Absorbed power and the sign of Im χ: margin comments

Why the imaginary part? Slowly switch on the perturbation FA cos ωt, with A Hermitian and F real. To first order in F, the retarded response χ = χ_AA(ω) gives δ⟨A⟩ = F Re[χ exp(−iωt)] = F(Re χ cos ωt + Im χ sin ωt). The energy changes at the rate ⟨∂H/∂t⟩ = −ωF⟨A⟩ sin ωt. Averaging over a cycle keeps the sin² term:

P = −(ω/2)F² Im χ.

What fixes the sign? For levels E_j with populations p_j, Kubo's formula reads

χ = Σ_jl (p_j − p_l)|A_jl|²/(ħω − E_l + E_j + i0).

In thermal equilibrium, resonant pairs have p_l = p_j exp(−ħω/k_BT), so

Im χ = −π[1 − exp(−ħω/k_BT)] Σ_jl p_j|A_jl|² δ(ħω − E_l + E_j).

The bracket has the sign of ω and the sum is non-negative. Hence ω Im χ ≤ 0 and P ≥ 0.

Why has Im α the opposite sign? A uniform field ℰ cos ωt along z couples to the dipole d = −e∫z n(r)d³r of the electron density as −dℰ cos ωt. Thus A = d, F = −ℰ, and the polarizability is α = −χ. Dividing P by the vacuum intensity cℰ²/(8π), in Gaussian units, gives

σ = (4πω/c) Im α.

Which sphere? Model a silver sphere of diameter 2R = 5 nm in vacuum by ε = ε_b − ω_p²/(ω² + iγω), with ω_p² = 3Ne²/(mₑR³) for N free electrons. Assume ħω_p = 9 eV, background permittivity ε_b = 4 and damping ħγ = 0.2 eV; all results are the model's. For ωR/c ≪ 1, without radiation damping, α = R³(ε − 1)/(ε + 2). With s = ε_b + 2 and the Mie frequency ω₀ = ω_p/√s,

α = R³[1 − 3/s + (3/s)ω₀²/(ω₀² − ω² − iγω)],

σ = σ₀/(1 + x²), x = (ω² − ω₀²)/(γω), σ₀ = 12πR³ω_p²/(s²cγ).

The peak lies at ħω₀ = 3.67 eV, where ω₀R/c = 0.047, and σ₀ = 33.6 nm². The line's area, πγσ₀/2, is proportional to N/s². Each change below starts from this sphere.

Double the diameter at fixed density and γ? The restoring force per electron is unchanged, while eight times as many electrons absorb. The peak should stay in place and grow eightfold. Calculation gives 269 nm².

Double γ? At resonance friction limits the amplitude, so absorption should halve. Far from resonance the amplitude is insensitive to friction, so absorption should double. In terms of the original x, σ is multiplied by 2(1 + x²)/(4 + x²), which crosses 1 at x² = 2. The peak falls to 16.8 nm², while at ω₀/2 absorption rises by a factor 1.99. The area is unchanged.

Raise ε_b by one? Bound charge screens both the restoring field and the drive, so the peak should move to the red and weaken. To first order, δω₀/ω₀ = −1/(2s) = −8.3% and δσ₀/σ₀ = −2/s = −33%. The full formulas give −7.4% and −27%.

Doubling γ and raising ε_b by one both lower the peak of σ = σ₀/(1 + x²), but in different ways, as the spectra show for fixed 2R = 5 nm and ħω_p = 9 eV. Doubling ħγ from 0.2 eV leaves the peak at 3.67 eV and halves it, while the wings rise above the original line where x² > 2. Raising ε_b from 4 instead keeps the width and moves the peak to 3.40 eV, with a height of 24.7 nm².

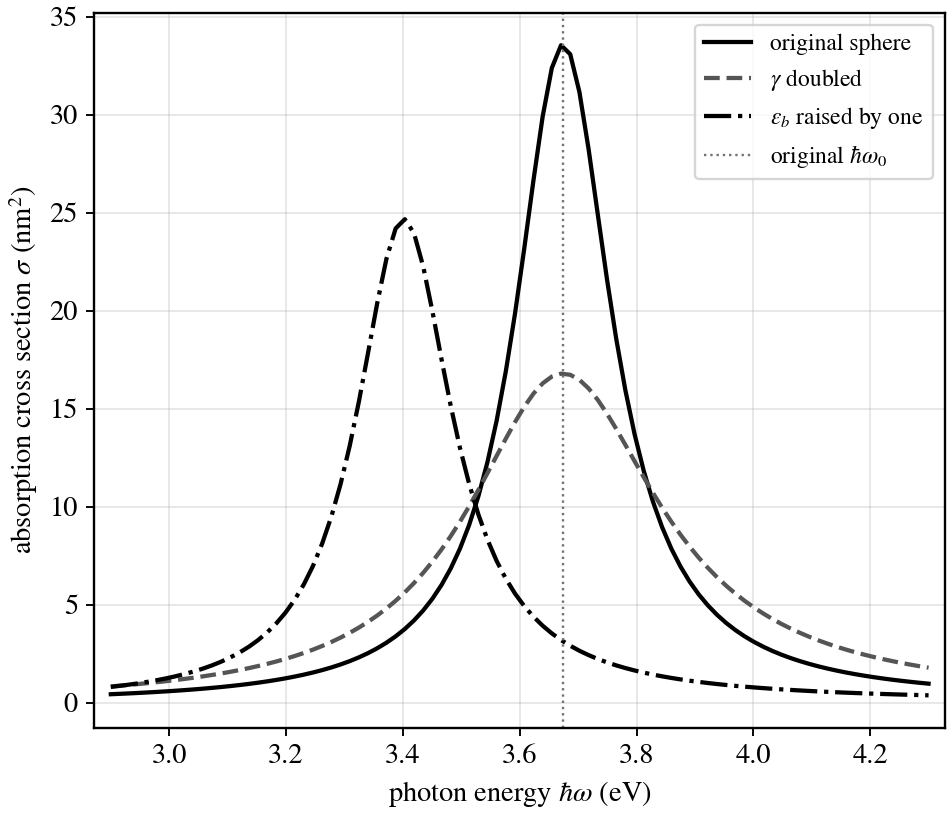

Warm by ΔT = 100 K? Take silver's compiled linear expansion coefficient β = 18.9 ppm/K (Kaye and Laby, at 293 K) as constant, and hold N, ε_b and γ fixed. Expansion dilutes the electrons, so the line should move to the red with unchanged height and area. Since ω₀ ∝ R^(−3/2), first order gives ħδω₀ = −(3/2)βΔT ħω₀ = −10.42 meV; recalculating with radius R(1 + βΔT) gives −10.39 meV. A drive held on the blue flank, at the original x = 1, is then farther from resonance and should deposit less power. First order predicts δP/P = 2ω₀δω₀/(γω) = −10.1%, and the full line shape gives −9.59%.